Rolling or sliding of an elliptical abrasive

1. One particle, one angle

A rigid ellipse with semi-axes a > b lies in a plane between two rigid, straight, parallel faces and touches both. The lower face is at rest. The upper face is driven in the +x direction at speed V > 0. It is pressed down by a constant load N and is free to rise or fall; y points upward. Weight, inertia, adhesion and fluid forces are left out, so the contact forces and their torques balance at each instant.

Both contacts obey Coulomb's law with one coefficient μ > 0 for sticking and slipping. The size of the tangential force is at most μ times the normal force. At a slipping contact it equals this limit, and the force opposes the slip.

Write k = a/b for the aspect ratio. The orientation is one angle θ, measured clockwise from the flat position, in which the major axis is parallel to the faces. A prime means a derivative with respect to θ. The particle is "locked" if θ stays constant while the upper face moves, and "rolling" if it turns with no slip at either contact.

Predict before reading on: when the particle tilts clockwise, does its upper contact lie ahead of its centre or behind it?

2. Where the faces touch

Measured from the centre, the outline is traced by a parameter u:

x = a cos u cos θ + b sin u sin θ,
y = −a cos u sin θ + b sin u cos θ.

The height y is a sum of a cosine and a sine of u, so its maximum is

h = √(a² sin²θ + b² cos²θ).   (1)

It is reached at cos u = −(a sin θ)/h and sin u = (b cos θ)/h. Inserting these values gives x = −ℓ, where

ℓ = (a² − b²) sin θ cos θ / h = h′.   (2)

The upper contact is at (−ℓ, h), behind the centre for 0 < θ < π/2. By symmetry the lower contact is at (ℓ, −h), and the gap is 2h.

Predict: the two normal forces are not in line. What tangential force balances their torque?

3. Balance and slip

Let the upper face exert the force (T, −N). Force balance makes the lower face exert (−T, N). The clockwise torque about the centre is

M = 2(Th − Nℓ).   (3)

Setting M = 0 gives

T/N = ℓ/h = g(θ), with g(θ) = (k² − 1) sin θ cos θ / (k² sin²θ + cos²θ).   (4)

The shape therefore fixes the force ratio needed at each angle, and friction permits that ratio if |g| ≤ μ.

Let ω be the clockwise rate of turning. Let v₊ be the x velocity of the upper face relative to the particle's surface at the upper contact, and v₋ that of the particle's surface relative to the lower face at the lower contact. Rotation makes the x velocities of the two contact points differ by 2hω, so

V = 2hω + v₊ + v₋.   (5)

By Coulomb's law a nonzero slip velocity has the sign of T. For a locked particle ω = 0, so at least one slip velocity is positive and T = μN. Locking thus requires

g(θ) = μ.   (6)

Conversely, at an angle satisfying (6), any two non-negative slip velocities that add up to V meet all the conditions.

Predict: g vanishes both when the particle lies flat and when it stands upright. Can (6) be solved for every μ?

4. The criterion

Put z = k tan θ. Equation (4) becomes

g = μc · 2z/(1 + z²), with μc = (k − 1/k)/2.   (7)

Since 1 + z² − 2|z| = (1 − |z|)² ≥ 0, we have |g| ≤ μc. The maximum g = μc occurs at z = 1, that is, at the angle θ* with tan θ* = 1/k. Being continuous, g takes every value between 0 and μc. A locked, sliding state therefore exists if and only if

μ ≤ μc = (a/b − b/a)/2.   (8)

If μ > μc, then |T| < μN at every angle and neither contact can slip. Equation (5) gives ω = V/(2h) > 0, and the particle keeps rolling. The load, the speed and the particle's size do not appear in (8).

Predict: for μ < μc, how many locking angles lie between flat and upright, and which does an initially flat particle reach?

5. The locking angles

With (7), condition (6) is the quadratic μz² − 2μc z + μ = 0. Its two roots give

tan θ₁ = [μc − √(μc² − μ²)]/(kμ),
tan θ₂ = [μc + √(μc² − μ²)]/(kμ).   (9)

They lie on either side of θ* and merge there at μ = μc.

Call a locked state stable if a small change of angle, with both contacts still sliding, produces a restoring torque. With T = μN, equation (3) reads

M = 2Nh[μ − g(θ)].

At θ₁ the function g is rising, so a small clockwise displacement makes M negative and turns the particle back. At θ₂ it is falling, so the torque increases the displacement. Hence θ₁ is stable and θ₂ is unstable.

A particle that starts flat has g = 0 and begins by rolling. At θ₁ it stops turning, because a further turn would require T > μN. By (5), the upper face has then travelled

L = ∫ 2h dθ, taken from 0 to θ₁.   (10)

Predict: for k = 3, is a friction coefficient of 1 large enough to keep the particle rolling?

6. Numbers for a plate-like grain

Represent a plate-like alumina grain by the model ellipse with k = 3. Then μc = (3 − 1/3)/2 = 4/3, so a coefficient of 1 still permits locking. The peak of g is at θ* = 18.4°.

Assume b = 25 nm, which makes a = 75 nm, and assume the three friction coefficients below. Equations (1) and (9) give these values for the model:

μ = 0.25: θ₁ = 1.81°, θ₂ = 74.2°, gap at θ₁ = 50.2 nm.
μ = 0.5: θ₁ = 3.71°, θ₂ = 59.7°, gap at θ₁ = 50.8 nm.
μ = 1: θ₁ = 8.56°, θ₂ = 36.4°, gap at θ₁ = 54.2 nm.

Higher friction props the grain at a steeper stable angle and widens the gap. For μ = 0.5, equation (10) shows that the grain locks after a travel of L = 3.26 nm.

Solving (8) for the aspect ratio gives the equivalent condition

k ≥ μ + √(1 + μ²).

For μ = 0.5 the least aspect ratio that locks is 1.62. A rounder grain with an assumed k = 1.5 has μc = 0.417 and keeps rolling at this friction coefficient.

The orientation θ runs from flat to upright in the plot, which shows the force ratio g(θ) of equation (4) for both grains against the friction limit μ = 0.5. The curve for k = 3 peaks at μc = 4/3 and crosses the limit twice, rising at the stable angle θ₁ = 3.71° and falling at the unstable angle θ₂ = 59.7°. The curve for k = 1.5 stays below the limit at every angle, so the contacts of the rounder grain never slip.

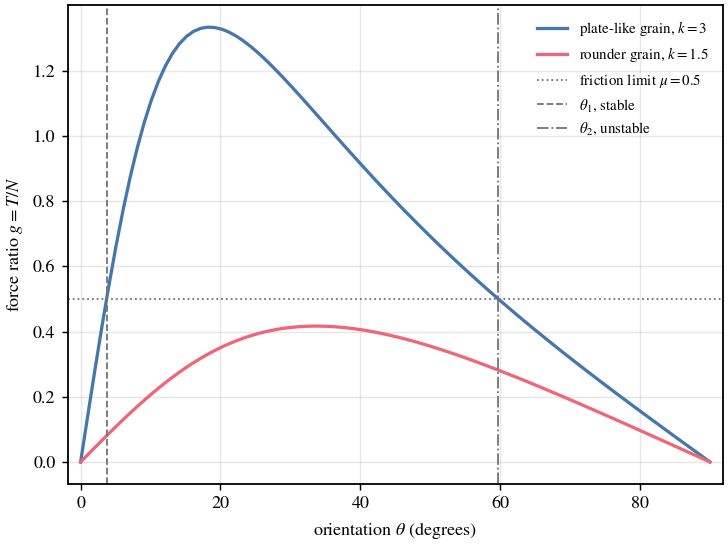

Predict: which of the two grains takes net work from the drive?

7. Work and removal

Multiply (5) by T and use Th = Nℓ = Nh′:

TV = 2Nh′ω + T(v₊ + v₋).

The first term is the load times the rate at which the gap opens. The second is the frictional dissipation. For the rolling grain the second term is zero, and the first integrates to zero over each half turn because h has period π. For the locked grain the first term is zero and the dissipated power is μNV.

Take as a further premise Archard's wear law, with removed volume proportional to load times slip distance and the same wear coefficient at both faces. The rolling grain then removes nothing. The locked grain removes material at a total rate proportional to NV. The model fixes the sum v₊ + v₋ and leaves its division between the faces undetermined.

Predict: for an outline that is not an ellipse, what takes the place of μc?

8. Comparison with the general statement

Keep the premises of section 1, but allow any smooth, strictly convex outline. Let w(θ) be its width perpendicular to the faces, and D the distance by which the upper contact trails the lower one.

Under a small clockwise turn δθ, the upper contact point of the particle rises by D δθ relative to the lower one. The migration of the contacts along the outline adds no height at first order, because the tangents there are horizontal. Hence D = w′. Torque balance, Tw = ND, now gives T/N = w′/w.

The slip argument of section 3 holds with w in place of 2h. The ratio w′/w is continuous and vanishes where the width is least, so a locked state exists if and only if

μ ≤ maximum over θ of w′/w.   (11)

Since w′/w = (ln w)′, the general threshold is the steepest rising slope of ln w against θ. An outline of constant width, such as a circle, has threshold zero and rolls for every μ > 0.

For the ellipse, the squared width consists of a constant and a single harmonic:

w² = 4h² = 2(a² + b²) − 2(a² − b²) cos 2θ.

With k = 3 this gives

w′/w = 4 sin 2θ/(5 − 4 cos 2θ).

The maximum lies at cos 2θ = 4/5, sin 2θ = 3/5, where w′/w = (12/5)/(9/5) = 4/3. The general condition (11) thus returns the threshold μc = 4/3 that the one-angle model gives through (8).